# Fourth-order superexchange through the ligand of a straight bond

## Statement

Two metal ions, each carrying one hole in one d orbital, are joined by a closed-shell ligand at the midpoint of a straight bond, as in Cu–O–Cu or Cu–F–Cu. A hole hops between either metal orbital and the ligand p orbital along the bond with an amplitude of magnitude $t_{pd}$. Its level on the ligand lies $\Delta$ above its level on the metal. Two holes repel with energy $U_d$ on the same metal, $U_p$ on the ligand, and $U_{pd}$ when one is on a metal and the other on the ligand.

For small $t_{pd}$ the four lowest states are a singlet and a triplet, described by

$$H_{\rm eff}=E_0+J\,\mathbf S_1\cdot\mathbf S_2 . \tag{1}$$

The spins are dimensionless spin-1/2 operators, the bond is counted once, and $J>0$ means antiferromagnetic coupling. The leading term of $J$ is of fourth order in the hopping:

$$\boxed{J_4=\frac{4t_{pd}^4}{(\Delta+U_{pd})^2}\left[\frac1{U_d}+\frac{2}{2\Delta+U_p}\right]} \tag{2}$$

The first term, $J_{\rm A}$, is the Anderson channel, in which both holes meet on one metal. The second, $J_{\rm CT}$, is the charge-transfer channel, in which they meet on the ligand. Both are antiferromagnetic. With $t_{\rm eff}=t_{pd}^2/(\Delta+U_{pd})$, two limits are

$$J_4\to\frac{4t_{\rm eff}^2}{U_d}\quad(\Delta\gg U_d),\qquad J_4\to\frac{4t_{pd}^4}{\Delta^3}\quad(U_d\to\infty,\ U_p=U_{pd}=0). \tag{3}$$

Under the premises below, $J/J_4$ tends to 1 when the three ratios

$$\frac{t_{\rm eff}}{\Delta+U_{pd}},\qquad \frac{t_{\rm eff}}{U_d},\qquad \frac{t_{\rm eff}}{2\Delta+U_p} \tag{4}$$

tend to zero. Equation (20) gives the next term of the series, and Eq. (21) bounds $J/J_4$ from both sides.

## Premises and conventions

**Orbitals and particles.** The bond lies along $z$. The model contains three orthonormal orbitals: $d_1$ and $d_2$ on the metals and $p=p_z$ on the ligand. The operators $d_{i\sigma}^\dagger$ and $p_\sigma^\dagger$ create holes of spin $\sigma$ and obey fermion anticommutation rules. In the vacuum $|0\rangle$ all three orbitals are filled with electrons. Two holes are present in the six spin-orbitals, which gives $\binom62=15$ states.

**Hamiltonian.** The metal hole level is the zero of energy, and $t$ stands for $t_{pd}$ from here on. With $n_i$ and $n_p$ the hole numbers summed over spin, $H=H_0+V$, where

$$H_0=\Delta\,n_p+U_d\sum_{i=1,2}n_{i\uparrow}n_{i\downarrow}+U_p\,n_{p\uparrow}n_{p\downarrow}+U_{pd}\,(n_1+n_2)\,n_p, \tag{5}$$

$$V=t\sum_{i=1,2}\sum_\sigma\left(d_{i\sigma}^\dagger p_\sigma+p_\sigma^\dagger d_{i\sigma}\right). \tag{6}$$

The model has no direct metal–metal hopping, no exchange integral between different orbitals and no spin–orbit coupling. Both $H_0$ and $V$ commute with the total spin.

**Geometry and phases.** The straightness of the bond enters through the premise that the same p orbital couples to both metals with equal strength. Its two lobes have opposite signs, so two d orbitals with the same phase convention have hopping amplitudes $+t$ and $-t$. The replacement $d_{2\sigma}\to-d_{2\sigma}$ preserves the anticommutation rules and $H_0$, and makes both amplitudes $+t$. Equation (6) is written after this replacement.

**Parameters.** We take $t>0$, $\Delta>0$, $U_d>0$, $U_p\ge0$ and $U_{pd}\ge0$, and abbreviate

$$A=\Delta+U_{pd},\qquad B=2\Delta+U_p . \tag{7}$$

The eigenvalues of $H_0$ follow by counting occupations in Eq. (5).

| Position of the holes | Number of states | Eigenvalue of $H_0$ |
|---|---|---|
| one on each metal | 4 | $0$ |
| one on a metal, one on the ligand | 8 | $A$ |
| both on the same metal | 2 | $U_d$ |
| both on the ligand | 1 | $B$ |

The repulsion $U_{pd}$ is absent from the last two rows because either the ligand or both metals are then free of holes. Since $A$, $U_d$ and $B$ are positive, the four states of the first row form the ground level at $t=0$.

In this convention $\Delta$ is the bare level difference, and moving the first hole to the ligand costs $A$. If that cost is used as the parameter instead, the two-hole energy reads $B=2(A-U_{pd})+U_p$.

## Proof

The proof splits $H$ into blocks of definite spin, reduces each relevant block to one scalar equation, and expands the roots of these equations in $t$.

### 1. Action of the hopping on pair states

Equation (6) and the anticommutation rules give

$$[V,d_{i\sigma}^\dagger]=t\,p_\sigma^\dagger,\qquad [V,p_\sigma^\dagger]=t\,(d_{1\sigma}^\dagger+d_{2\sigma}^\dagger),\qquad V|0\rangle=0 . \tag{8}$$

Hence $V$ acts on a two-hole state by replacing each of the two creation operators in turn by its commutator, with the order of the operators unchanged. For orbitals $a$ and $b$ define

$$|ab\rangle_S=\frac{a_\uparrow^\dagger b_\downarrow^\dagger-a_\downarrow^\dagger b_\uparrow^\dagger}{\sqrt2}|0\rangle,\qquad |ab\rangle_T=a_\uparrow^\dagger b_\uparrow^\dagger|0\rangle,\qquad |aa\rangle=a_\uparrow^\dagger a_\downarrow^\dagger|0\rangle .$$

For $a\ne b$ the first is a normalised singlet and the second is the $S^z=1$ member of a triplet. The other two members have the same energies by spin symmetry and need no separate treatment. Anticommuting the operators shows that

$$|ba\rangle_S=|ab\rangle_S,\qquad |ba\rangle_T=-|ab\rangle_T,\qquad |aa\rangle_S=\sqrt2\,|aa\rangle,\qquad |aa\rangle_T=0 .$$

The last two relations carry the Pauli principle into the calculation: a hop into a singly occupied orbital has a factor $\sqrt2$ in a singlet and vanishes in a triplet.

### 2. The singlet blocks

Applying Eq. (8) to the singlets gives

$$\begin{aligned}V|d_1d_2\rangle_S&=t\left(|d_1p\rangle_S+|d_2p\rangle_S\right),\\ V|d_ip\rangle_S&=t\left(|d_1d_2\rangle_S+\sqrt2\,|d_id_i\rangle+\sqrt2\,|pp\rangle\right).\end{aligned} \tag{9}$$

The Hamiltonian is symmetric under the interchange of $d_1$ and $d_2$, so even and odd combinations do not mix. The four even singlets are

$$|s_0\rangle=|d_1d_2\rangle_S,\qquad |s_1\rangle=\frac{|d_1p\rangle_S+|d_2p\rangle_S}{\sqrt2},\qquad |s_2\rangle=\frac{|d_1d_1\rangle+|d_2d_2\rangle}{\sqrt2},\qquad |s_3\rangle=|pp\rangle .$$

From Eq. (9), $V|s_0\rangle=\sqrt2\,t|s_1\rangle$ and $V|s_1\rangle=\sqrt2\,t|s_0\rangle+\sqrt2\,t|s_2\rangle+2t|s_3\rangle$. Each hop changes $n_p$ by one, so $V$ has no elements among $s_0$, $s_2$ and $s_3$. Hermiticity fixes the remaining elements. In the order $s_0,s_1,s_2,s_3$,

$$H_S=\begin{pmatrix}0&\sqrt2\,t&0&0\\ \sqrt2\,t&A&\sqrt2\,t&2t\\ 0&\sqrt2\,t&U_d&0\\ 0&2t&0&B\end{pmatrix}. \tag{10}$$

The two odd singlets are obtained from $s_1$ and $s_2$ by changing the plus sign to a minus sign. By Eq. (9) they form the block

$$H_S'=\begin{pmatrix}A&\sqrt2\,t\\ \sqrt2\,t&U_d\end{pmatrix}.$$

### 3. The triplet blocks

The same rule gives

$$V|d_1d_2\rangle_T=t\left(|d_1p\rangle_T-|d_2p\rangle_T\right),\qquad V|d_1p\rangle_T=t\,|d_1d_2\rangle_T,\qquad V|d_2p\rangle_T=-t\,|d_1d_2\rangle_T .$$

In the basis $|\tau_0\rangle=|d_1d_2\rangle_T$ and $|\tau_1\rangle=(|d_1p\rangle_T-|d_2p\rangle_T)/\sqrt2$,

$$H_T=\begin{pmatrix}0&\sqrt2\,t\\ \sqrt2\,t&A\end{pmatrix}. \tag{11}$$

The combination $(|d_1p\rangle_T+|d_2p\rangle_T)/\sqrt2$ is annihilated by $V$ and is an eigenstate of energy $A$. The blocks contain $4+2=6$ singlets and $2+1=3$ triplets, which accounts for all $6+3\times3=15$ states.

The matrix $H_T$ equals the upper left corner of $H_S$. Any splitting between their lowest levels therefore comes from the doubly occupied states $s_2$ and $s_3$.

### 4. The low-lying levels

Seek an eigenvalue $E=-w$ of $H_S$ with $w>0$ and amplitudes $c_0,\dots,c_3$. The first, third and fourth rows of the eigenvalue equation give

$$c_0=-\frac{\sqrt2\,t}{w}\,c_1,\qquad c_2=-\frac{\sqrt2\,t}{U_d+w}\,c_1,\qquad c_3=-\frac{2t}{B+w}\,c_1 . \tag{12}$$

The denominators are positive, so a nonzero eigenvector has $c_1\ne0$. Insert Eq. (12) into the second row, $\sqrt2\,t\,c_0+(A+w)c_1+\sqrt2\,t\,c_2+2t\,c_3=0$, and divide by $c_1$:

$$A+w=\frac{2t^2}{w}+g(w),\qquad g(w)=\frac{2t^2}{U_d+w}+\frac{4t^2}{B+w}. \tag{13}$$

As $w$ runs from zero to infinity, the left side of the first equation rises from $A$ without bound, while the right side falls monotonically from infinity to zero. There is thus a single positive root $w_S$, and $H_S$ has a single negative eigenvalue $E_S=-w_S$.

For $H_T$ the same elimination gives Eq. (13) without $g$. The negative eigenvalue is $E_T=-w_T$, with

$$w_T(A+w_T)=2t^2,\qquad w_T=\tfrac12\left(\sqrt{A^2+8t^2}-A\right). \tag{14}$$

To locate the other levels, define

$$K=\frac1{U_d}+\frac2B,\qquad \eta=\frac{2t^2K}{A}, \tag{15}$$

and take $\eta<1$. Because $\eta>2t^2/(AU_d)$, the determinant $AU_d-2t^2$ of $H_S'$ is then positive. Its trace is positive too, so both its eigenvalues are positive. The uncoupled triplet has the positive energy $A$. The singlet at $E_S$ and the triplet at $E_T$ are consequently the four lowest states of $H$.

### 5. The spin Hamiltonian and the sign of the coupling

As $t\to0$ these four states reduce to $s_0$ and the three members of $\tau_0$, which are the states of two spins 1/2 on the metals. Identify each eigenstate with the two-spin state of the same total spin $S$ and the same $S^z$. The operator

$$\mathbf S_1\cdot\mathbf S_2=\tfrac12\left[S(S+1)-\tfrac32\right]$$

equals $-3/4$ in the singlet and $1/4$ in the triplet. Equation (1) therefore reproduces the four levels if

$$J=E_T-E_S=w_S-w_T,\qquad E_0=\tfrac14\left(3E_T+E_S\right).$$

Multiply Eq. (13) at $w=w_S$ by $w_S$ and subtract Eq. (14). The term $2t^2$ cancels and leaves $A(w_S-w_T)+w_S^2-w_T^2=w_S\,g(w_S)$. Factoring out $w_S-w_T$ gives

$$J=\frac{w_S\,g(w_S)}{A+w_S+w_T}. \tag{16}$$

Every factor on the right is positive. The coupling is thus antiferromagnetic, and no expansion in $t$ was needed to show it.

### 6. Expansion in the hopping

Write Eq. (13) as $w[A+w-g(w)]-2t^2=0$. The left side is analytic in $w$ and $t^2$ near $w=t^2=0$, vanishes there, and has the nonzero derivative $A$ with respect to $w$. By the implicit function theorem, $w_S$ is a convergent power series in $t^2$ for small $t$. Expanding the denominators of $g$ gives

$$g(w)=2t^2\left[K-Lw+O(w^2)\right],\qquad L=\frac1{U_d^2}+\frac2{B^2}. \tag{17}$$

Since $w$ is of order $t^2$, the singlet equation becomes

$$Aw+w^2-2t^2Kw+2t^2Lw^2=2t^2+O(t^8).$$

Insert $w_S=b_1t^2+b_2t^4+b_3t^6+O(t^8)$ and compare the coefficients of $t^2$, $t^4$ and $t^6$:

$$Ab_1=2,\qquad Ab_2+b_1^2-2Kb_1=0,\qquad Ab_3+2b_1b_2-2Kb_2+2Lb_1^2=0 .$$

Solving these in succession,

$$b_1=\frac{2}{A},\qquad b_2=-\frac4{A^3}+\frac{4K}{A^2},\qquad b_3=\frac{16}{A^5}-\frac{24K}{A^4}+\frac{8(K^2-L)}{A^3}. \tag{18}$$

The triplet equation is the case $g=0$, so its series follows by setting $K=L=0$:

$$w_T=\frac{2t^2}{A}-\frac{4t^4}{A^3}+\frac{16t^6}{A^5}+O(t^8).$$

The second-order shift is the same for both spin states and cancels in $w_S-w_T$. So does the fourth-order term $-4t^4/A^3$. What remains is

$$J=J_4+J_6+O(t^8),\qquad J_4=\frac{4t^4K}{A^2}, \tag{19}$$

$$J_6=t^6\left[\frac{8(K^2-L)}{A^3}-\frac{24K}{A^4}\right]. \tag{20}$$

Substituting Eqs. (7) and (15) into $J_4$ gives Eq. (2).

### 7. Bounds on the remainder

Equation (16) also bounds the sum of all higher orders. Keep $\eta<1$ and define

$$\bar w=\frac{2t^2}{A(1-\eta)},\qquad m=\min(U_d,B).$$

Each factor of Eq. (16) can be enclosed separately.

First, $g$ decreases with $w$, so $g(w_S)<g(0)=\eta A$. Equation (13) then gives $w_S=2t^2/[A+w_S-g(w_S)]<\bar w$. Since $J>0$, also $w_T<w_S<\bar w$, and Eq. (14) gives $w_T=2t^2/(A+w_T)>2t^2/(A+\bar w)$. Together,

$$\frac{2t^2}{A\,(1+\bar w/A)}<w_S<\frac{2t^2}{A(1-\eta)}.$$

Second, each denominator in $g(w_S)$ exceeds its value at $w=0$ by a factor smaller than $1+\bar w/m$, so

$$\frac{2t^2K}{1+\bar w/m}<g(w_S)<2t^2K .$$

Third, $A<A+w_S+w_T<A(1+2\bar w/A)$. Inserting the three pairs of inequalities into Eq. (16) and dividing by $J_4=4t^4K/A^2$ yields

$$\frac{1}{(1+\bar w/A)(1+2\bar w/A)(1+\bar w/m)}<\frac{J}{J_4}<\frac1{1-\eta}. \tag{21}$$

In terms of $t_{\rm eff}=t^2/A$, one has $\eta=2t_{\rm eff}/U_d+4t_{\rm eff}/B$ and $\bar w=2t_{\rm eff}/(1-\eta)$. Both bounds therefore tend to 1 when the three ratios (4) tend to zero. This proves the stated range of validity.

## The two channels

In Eq. (10), two hops lead from $s_0$ through $s_1$ to either doubly occupied state. Define the two-hop amplitudes as the product of the two matrix elements divided by the intermediate energy:

$$M_d=\frac{(\sqrt2\,t)(\sqrt2\,t)}{A}=2t_{\rm eff},\qquad M_p=\frac{(\sqrt2\,t)(2t)}{A}=2\sqrt2\,t_{\rm eff}.$$

Equation (19) then takes the form

$$J_4=J_{\rm A}+J_{\rm CT},\qquad J_{\rm A}=\frac{M_d^2}{U_d}=\frac{4t_{\rm eff}^2}{U_d},\qquad J_{\rm CT}=\frac{M_p^2}{B}=\frac{8t_{\rm eff}^2}{2\Delta+U_p}. \tag{22}$$

The relative factor of two between the numerators can be read from Eq. (9). Each path from $s_0$ to a doubly occupied orbital has amplitude $\sqrt2\,t_{\rm eff}$. The two paths of the Anderson channel end in different states, $|d_1d_1\rangle$ and $|d_2d_2\rangle$, so their squares add to $4t_{\rm eff}^2$. The two paths of the charge-transfer channel differ in which hole moves first and end in the same state $|pp\rangle$. Their amplitudes add before squaring, which gives $8t_{\rm eff}^2$.

The ratio of the channels is

$$\frac{J_{\rm CT}}{J_{\rm A}}=\frac{2U_d}{2\Delta+U_p}. \tag{23}$$

It is independent of $t$ and $U_{pd}$. The charge-transfer channel is the larger one when $U_d>\Delta+U_p/2$.

## Limits

**Large charge-transfer energy.** For $\Delta\gg U_d$ the ratio (23) tends to zero, and $J_4\to4t_{\rm eff}^2/U_d$. This is the first limit in Eq. (3).

The same limit can be taken without expanding in $t_{\rm eff}$. Divide Eq. (13) by $A$:

$$1+\frac wA=\frac{2t_{\rm eff}}{w}+\frac{2t_{\rm eff}}{U_d+w}+\frac{4t_{\rm eff}}{B+w}.$$

The left side exceeds 1 and the right side is below $8t_{\rm eff}/w$, so the root stays below $8t_{\rm eff}$. Let $\Delta\to\infty$ with $t_{\rm eff}$ and the repulsions fixed. The terms containing $A$ and $B$ vanish, leaving the quadratic $w(U_d+w)=2t_{\rm eff}(U_d+2w)$. Its positive root is $2t_{\rm eff}+\tfrac12\big(\sqrt{U_d^2+16t_{\rm eff}^2}-U_d\big)$, while Eq. (14) gives $w_T\to2t_{\rm eff}$. Hence

$$J\to\tfrac12\left(\sqrt{U_d^2+16t_{\rm eff}^2}-U_d\right). \tag{24}$$

For $t_{\rm eff}\ll U_d$, expansion of the square root returns $4t_{\rm eff}^2/U_d$.

**Infinite repulsion on the metal.** For $U_d\to\infty$, $K\to2/B$ and the Anderson channel closes. The coupling stays finite:

$$J_4\to\frac{8t^4}{(\Delta+U_{pd})^2(2\Delta+U_p)}.$$

If also $U_p=U_{pd}=0$, then $A=\Delta$, $K=1/\Delta$ and $L=1/(2\Delta^2)$. Equations (19) and (20) become

$$J=\frac{4t^4}{\Delta^3}\left[1-\frac{5t^2}{\Delta^2}+O\!\left(\frac{t^4}{\Delta^4}\right)\right]. \tag{25}$$

The leading term is the second limit in Eq. (3).

## Numerical illustration: a model of the c-axis bond in KCuF₃

Take a straight, symmetric Cu–F–Cu unit as a model of one bond along the $c$ axis of KCuF₃, with $z$ parallel to $c$. Its geometry, hole orbitals and energies are all assumed, so the results belong to this model and are not measured properties of the compound.

Assume that the hole occupies a $z^2-x^2$ orbital on one copper ion and a $z^2-y^2$ orbital on the other. The functions $\phi_0=(3z^2-r^2)/\sqrt3$ and $\phi_2=x^2-y^2$ are orthogonal and have equal norms on the unit sphere, and

$$z^2-x^2=\tfrac{\sqrt3}{2}\,\phi_0-\tfrac12\,\phi_2,\qquad z^2-y^2=\tfrac{\sqrt3}{2}\,\phi_0+\tfrac12\,\phi_2 .$$

Assume further that the hopping operator is axially symmetric about the bond. It then conserves the angular momentum about $z$, which is zero for $p_z$ and $\phi_0$ and $\pm2$ for the components of $\phi_2$. The orbital $p_z$ therefore couples to $\phi_0$, with an amplitude of magnitude $t_0$, and not to $\phi_2$. Both copper ions have $t=\tfrac{\sqrt3}{2}t_0$, as the premise of equal coupling requires.

The assumed energies are $t_0$ = 1.0 eV, $\Delta$ = 4.0 eV, $U_d$ = 8.0 eV, $U_p$ = 5.0 eV and $U_{pd}$ = 1.0 eV. They give $t$ = 0.866 eV, $A$ = 5 eV, $B$ = 13 eV and $t_{\rm eff}$ = 0.150 eV. The three ratios (4) are 0.0300, 0.0187 and 0.0115. The parameter $\eta$ = 0.0837 is below 1, so the level ordering of step 4 and the bounds of step 7 apply.

The hopping amplitude $t_0$ is varied in the figure, with $\Delta$, $U_d$, $U_p$ and $U_{pd}$ held at their assumed values and $\eta<1$ throughout. The unexpanded splitting $J=w_S-w_T$, divided by $J_4$, stays between the two bounds of Eq. (21), which close in on 1 as the hopping decreases. With growing hopping $J$ falls increasingly below $J_4$, while the sum $J_4+J_6$ follows it closely up to about the assumed $t_0$ = 1.0 eV and underestimates it more and more beyond.

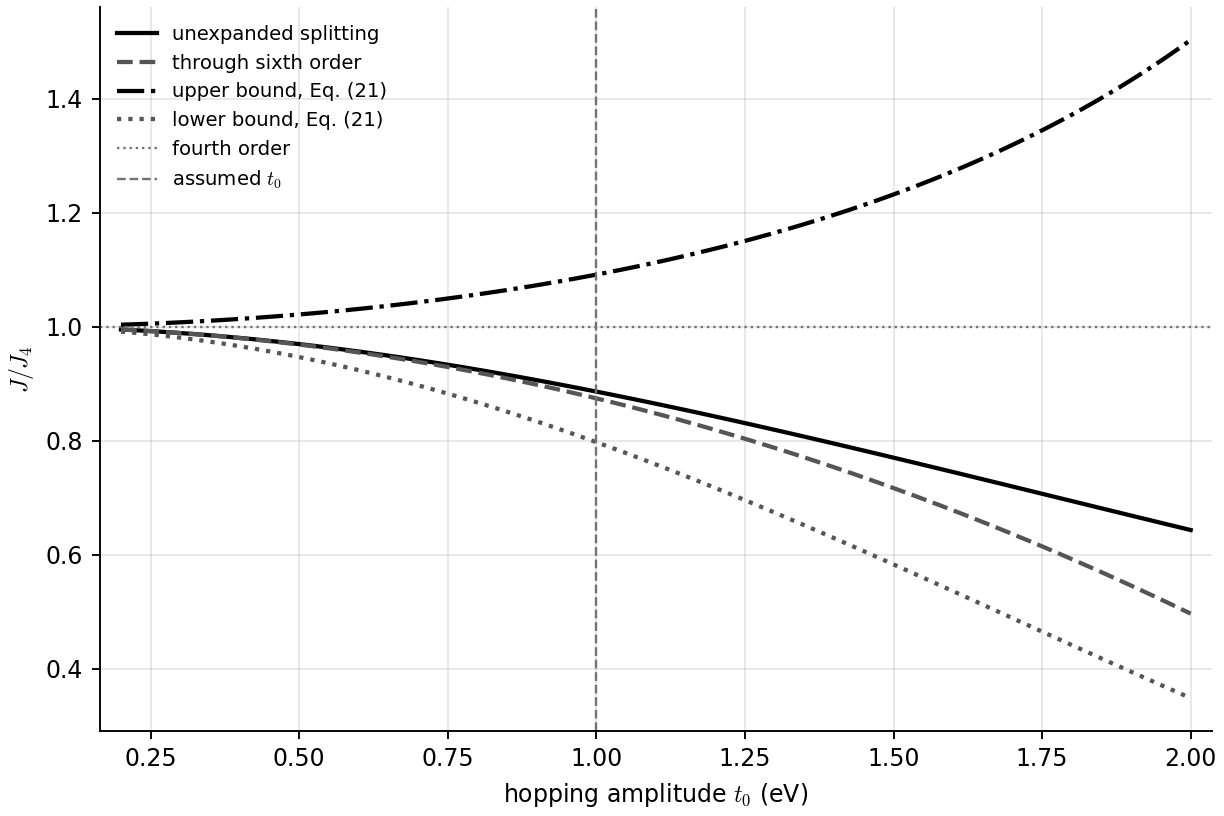

| Quantity | Equation | Value (meV) |
|---|---|---|
| Anderson channel $J_{\rm A}$ | (22) | 11.25 |
| Charge-transfer channel $J_{\rm CT}$ | (22) | 13.85 |
| Fourth-order coupling $J_4$ | (2) | 25.10 |
| Sixth-order term $J_6$ | (20) | -3.16 |
| Sum $J_4+J_6$ | (19) | 21.94 |
| Lower bound on $J$ | (21) | 20.01 |
| Upper bound on $J$ | (21) | 27.39 |
| Unexpanded splitting $J=w_S-w_T$ | (13), (14) | 22.24 |

The last row comes from the roots $w_S$ = 306.12 meV and $w_T$ = 283.88 meV, and it lies between the two bounds. The next level of $H$ is 4.83 eV above the triplet. The fourth-order value exceeds the unexpanded splitting by 13 percent. With the sixth-order term included, the series falls short of it by 1.3 percent.

Since $U_d>\Delta+U_p/2$ in this model, the charge-transfer channel is the larger one and supplies 55 percent of $J_4$. The model bond is antiferromagnetic, with $J_4$ = 25.1 meV at fourth order and a singlet–triplet splitting of 22.2 meV, or $J/k_B$ = 258 K.